CUSUM END-POINT DETECTION: FALSE-ALARM RATE AND DELAY

Statement

A deep-silicon etch delivers one SiF emission reading x_k per cycle of length dt. The model has these premises. The readings are independent and Gaussian with known standard deviation σ. Their mean is μ₀ before the end point and μ₀ − δ from the end point on, with μ₀ and δ > 0 known. The end point falls at an unknown sample number ν, the first sample with the lowered mean.

Among all detection rules whose mean time to a false alarm is at least γ dt, the least worst-case mean delay is, for large γ and fixed δ/σ,

  delay ≈ dt (2σ²/δ²) ln γ.

The sign ≈ means that the ratio of the two sides tends to 1 as γ → ∞. The CUSUM rule attains this delay. After a false alarm the rule restarts from zero, so γ dt is also its mean time between false alarms.

Conventions

Put r = δ/σ and I = r²/2. The log-likelihood ratio of one reading, lowered mean against original mean, is

  z_k = (δ/σ²)(μ₀ − x_k − δ/2).

Before the end point z_k is normal with mean −I and variance 2I = r²; afterwards it is normal with mean +I and the same variance. Hence E_∞ e^z = 1 and E_1 e^(−z) = 1. Here P_ν and E_ν refer to an end point at sample ν, and P_∞ and E_∞ to a run without end point. For a single z, E_1 refers to the lowered mean.

The CUSUM rule with threshold h > 0 is

  W_0 = 0, W_k = max(0, W_(k−1) + z_k), alarm at the first k with W_k ≥ h.

Its alarm time, in samples, is T_h. Each sample has a fixed positive probability of z_k ≥ h, which forces an alarm, so T_h is finite with a geometrically bounded tail under every P_ν and under P_∞.

For any rule with alarm time T, the delay L = T − ν + 1 counts the first changed sample as one. The worst-case mean delay D(T) is the largest value, over ν and over all histories without alarm before sample ν, of the mean of L given that history. D*(γ) is the infimum of D(T) over rules with E_∞T ≥ γ. The claim is I D*(γ)/ln γ → 1.

For CUSUM the worst history is W_(ν−1) = 0: with the same later readings, a higher start gives a W at least as high at each step and an alarm no later. This history occurs at ν = 1, so D(T_h) = E_1 T_h.

Values for the setting

With δ/σ = 0.8, dt = 5 s and γ = 10⁴, the mean time between false alarms is 13.9 hours. The information per sample is I = 0.320. The leading law gives 28.8 samples, or 144 s. Each further factor of ten in γ adds 36.0 s to this leading term.

The second proof also gives bounds at finite γ. Here they place the least delay between 85.9 s and 139 s. The leading law lies above this upper bound, so at these settings it overstates the delay.

First proof: change of measure and an information inequality

Step 1, false alarms of CUSUM. The event T ≥ ν is decided by the readings before sample ν, which have the same distribution under P_ν and P_∞. With T = T_h, therefore,

  E_∞T = Σ_ν P_∞(T ≥ ν) = Σ_ν P_ν(T ≥ ν) = E_∞ Σ_(ν≤T) exp(z_ν + … + z_T).

The last equality rewrites each P_ν through its likelihood ratio to P_∞. At the alarm W_T is positive and equals the largest of the sums z_ν + … + z_T. One term of the last sum is thus e^(W_T) ≥ e^h, and

  E_∞T_h ≥ e^h.

The threshold h = ln γ therefore meets the false-alarm condition.

Step 2, delay of CUSUM. Let S_n = z_1 + … + z_n. Since W_n ≥ S_n, the event T_h > n implies S_n < h. For 0 < θ < 1 the Gaussian mean E_1 e^(−θz) = e^(−q), with q = Iθ(1 − θ), and Markov's inequality give

  P_1(T_h > n) ≤ P_1(S_n < h) ≤ e^(θh − nq).

The exponent is zero at n₀ = h/[I(1 − θ)]. In the sum E_1T_h = Σ_(n≥0) P_1(T_h > n), bound the terms with n < n₀ by 1; there are at most n₀ + 1 of them. The remaining terms are bounded by a geometric series with sum at most 1/(1 − e^(−q)) ≤ 1 + 1/q. Hence

  E_1T_h ≤ h/[I(1 − θ)] + 2 + 1/[Iθ(1 − θ)].

Set h = ln γ, divide by ln γ and let γ → ∞ at fixed θ. The upper limit of I D*(γ)/ln γ is at most 1/(1 − θ). As θ may be taken arbitrarily small, this upper limit is at most 1.

Step 3, no rule does better. Take any rule with E_∞T ≥ γ and finite D = D(T). Stop it at sample n at the latest: T_n = min(T, n). This does not increase the worst-case delay. Write a_n = E_∞T_n, which tends to E_∞T.

On the pairs of a number ν and a record of readings with 1 ≤ ν ≤ T_n, define two measures. The first, M, assigns to each ν the probability P_ν. The second, Q, assigns to each ν the weight e^(−εL) P_∞, with L = T_n − ν + 1 and ε > 0. Their total masses obey

  M: Σ_ν P_ν(T_n ≥ ν) = a_n,
  Q: at most Σ_(L≥1) e^(−εL) = 1/(e^ε − 1).

The logarithm of the density of M relative to Q is z_ν + … + z_(T_n) + εL. Wald's identity applies because T_n is bounded, and it makes the mean of the sum of z equal to I times the mean of L. The integral of the logarithm over M is therefore

  (I + ε) Σ_ν E_ν[L; T_n ≥ ν] ≤ (I + ε) D a_n,

where the semicolon restricts the mean to the stated event. The log-sum inequality states that this integral is at least a_n times the logarithm of the ratio of total masses, hence at least a_n ln[a_n(e^ε − 1)]. Divide by a_n and let n → ∞:

  D ≥ [ln γ + ln(e^ε − 1)]/(I + ε).

For γ > e choose ε = 1/ln γ and use e^ε − 1 ≥ ε. Then

  D*(γ) ≥ (ln γ − ln ln γ)/(I + 1/ln γ).

Multiplied by I/ln γ, the right side tends to 1. With Step 2 this proves the law.

The law also holds for a CUSUM rule tuned to E_∞T_h = γ. Step 1 then gives h ≤ ln γ, so the upper bound of Step 2 remains valid, and Step 3 applies to this rule as to any other.

Second proof: optimality theorem and trial functions

Step 1, reduction to CUSUM. Moustakides' theorem states that, for independent readings with known distributions before and after the change and a continuously distributed log-likelihood ratio, the CUSUM rule with E_∞T_h = γ minimises D(T) among rules with E_∞T ≥ γ. Such an h exists for every large γ. Indeed W_k has no point mass at a positive h, so each P_∞(T_h > k) is continuous in h; the geometric tail bound, uniform for bounded h, makes their sum continuous; and the sum grows without bound with h. Therefore D*(γ) = E_1T_h, and two mean run lengths are needed.

Step 2, a bound on the overshoot. The logarithm of a normal tail probability is concave. The excess z − a, given z ≥ a, therefore becomes stochastically smaller as a increases, and for a ≥ 0 it is stochastically largest at a = 0. At an alarm a = h − W_(T−1) > 0. With Φ and φ the standard normal distribution function and density, it follows that

  E_∞ e^(W_T) ≤ K e^h, K = E_∞[e^z | z ≥ 0] = Φ(r/2)/Φ(−r/2),
  E_1 W_T ≤ h + B, B = E_1[z | z ≥ 0] = I + r φ(r/2)/Φ(r/2).

Step 3, run length before the end point. Take f(x) = e^x − x − 1. From E_∞e^z = 1 and E_∞z = −I,

  E_∞ f(x + z) = f(x) + I.

Resetting a negative x + z to zero replaces f(x + z) > 0 by f(0) = 0. The mean gain of f(W) per step is therefore I minus the mean of f(x + z) over x + z < 0. As f decreases on the negative axis, this loss is largest at x = 0. There the gain equals

  c = E_∞[f(z); z ≥ 0] = Φ(r/2) − Φ(−r/2) − r φ(r/2) + I Φ(−r/2) > 0.

Each step thus gains between c and I. Add the gains up to min(T, n) and let n → ∞, which Step 2 permits because it bounds the mean of e^(W_T):

  c E_∞T_h ≤ E_∞ f(W_T) ≤ I E_∞T_h.

Since f(h) ≤ f(W_T) ≤ e^(W_T), the condition E_∞T_h = γ gives

  e^h − h − 1 ≤ Iγ and cγ ≤ K e^h.

In the first inequality use h + 1 ≤ 2e^(h/2) and complete the square. The result is

  ln(cγ/K) ≤ h ≤ 2 ln[1 + √(1 + Iγ)].

Both ends differ from ln γ by amounts that stay bounded as γ → ∞.

Step 4, run length after the end point. Take g(x) = x + e^(−x) − 1. From E_1e^(−z) = 1 and E_1z = I, E_1 g(x + z) = g(x) + I, and resetting a negative value to zero again lowers g. The mean gain of g(W) per step is at most I. For W itself the reset raises the value, so its mean gain is at least I. Adding the gains up to the alarm, and using that g increases for x ≥ 0, gives

  (h + e^(−h) − 1)/I ≤ E_1T_h ≤ (h + B)/I.

Step 5, result. Combining Steps 3 and 4,

  [ln(cγ/K) − 1]/I ≤ D*(γ) ≤ {2 ln[1 + √(1 + Iγ)] + B}/I.

Thus D*(γ) − (ln γ)/I stays bounded. Division by (ln γ)/I proves the law, and multiplication by dt turns samples into time.

Numerical solution for the setting

The mean run length N(x) from a start W = x obeys

  N(x) = 1 + P(x + z ≤ 0) N(0) + ∫_0^h N(y) p(y − x) dy,

where p is the density of z before or after the end point. The total probability of no alarm in the next step is P(x + z < h). Subtracting N(0) inside the integral therefore gives

  N(x) = 1 + P(x + z < h) N(0) + ∫_0^h [N(y) − N(0)] p(y − x) dy.

The midpoint rule on 80 cells turns this into a linear system. At h = 7.15 it yields E_∞T_h = 1.00 × 10⁴ samples and E_1T_h = 22.1 samples, a worst-case mean delay of 111 s.

Raising h by 1 from this value increases E_1T_h by 3.12 samples per unit increase of ln E_∞T_h. The coefficient of the law is 1/I = 3.12.

The leading law and the two finite-γ bounds rise almost in parallel, so the gaps between them shrink only relative to the delay itself. The delays are plotted against γ at fixed δ/σ = 0.8 and dt = 5 s. The two points are the numerical CUSUM solutions at h = 7.15 and h = 8.15, each placed at its computed E_∞T_h; both lie between the bounds and below the leading law.

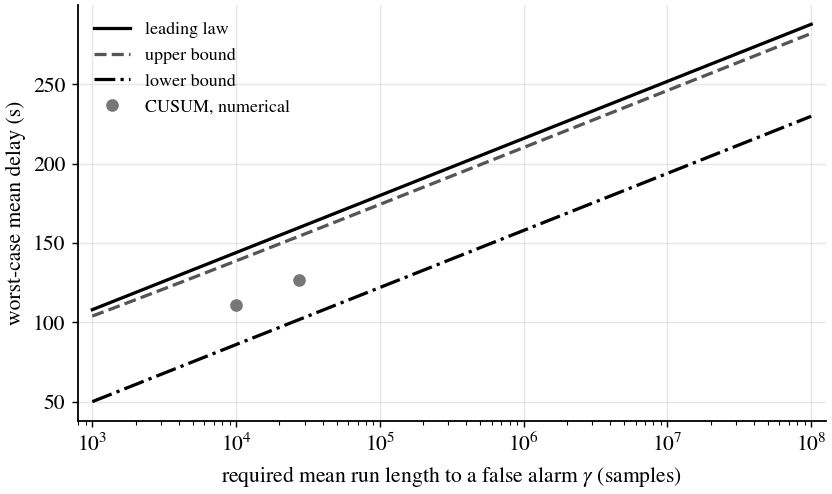

What each route assumes

Both routes assume independent Gaussian readings, equal and known σ, known means before and after the end point, an abrupt change, fixed δ/σ > 0 and the stated definition of worst-case delay. Both let γ → ∞ for the law itself.

The first route further uses Markov's inequality, Wald's identity for bounded stopping times and the log-sum inequality. It proves the lower bound for every rule without a prior optimality theorem, and it needs no estimate of the overshoot.

The second route takes the optimality of CUSUM from Moustakides' theorem, with the conditions named there. It further uses the log-concavity of the normal tail to bound the overshoot. In return it bounds the difference between the least delay and the leading law, in addition to proving that their ratio tends to 1.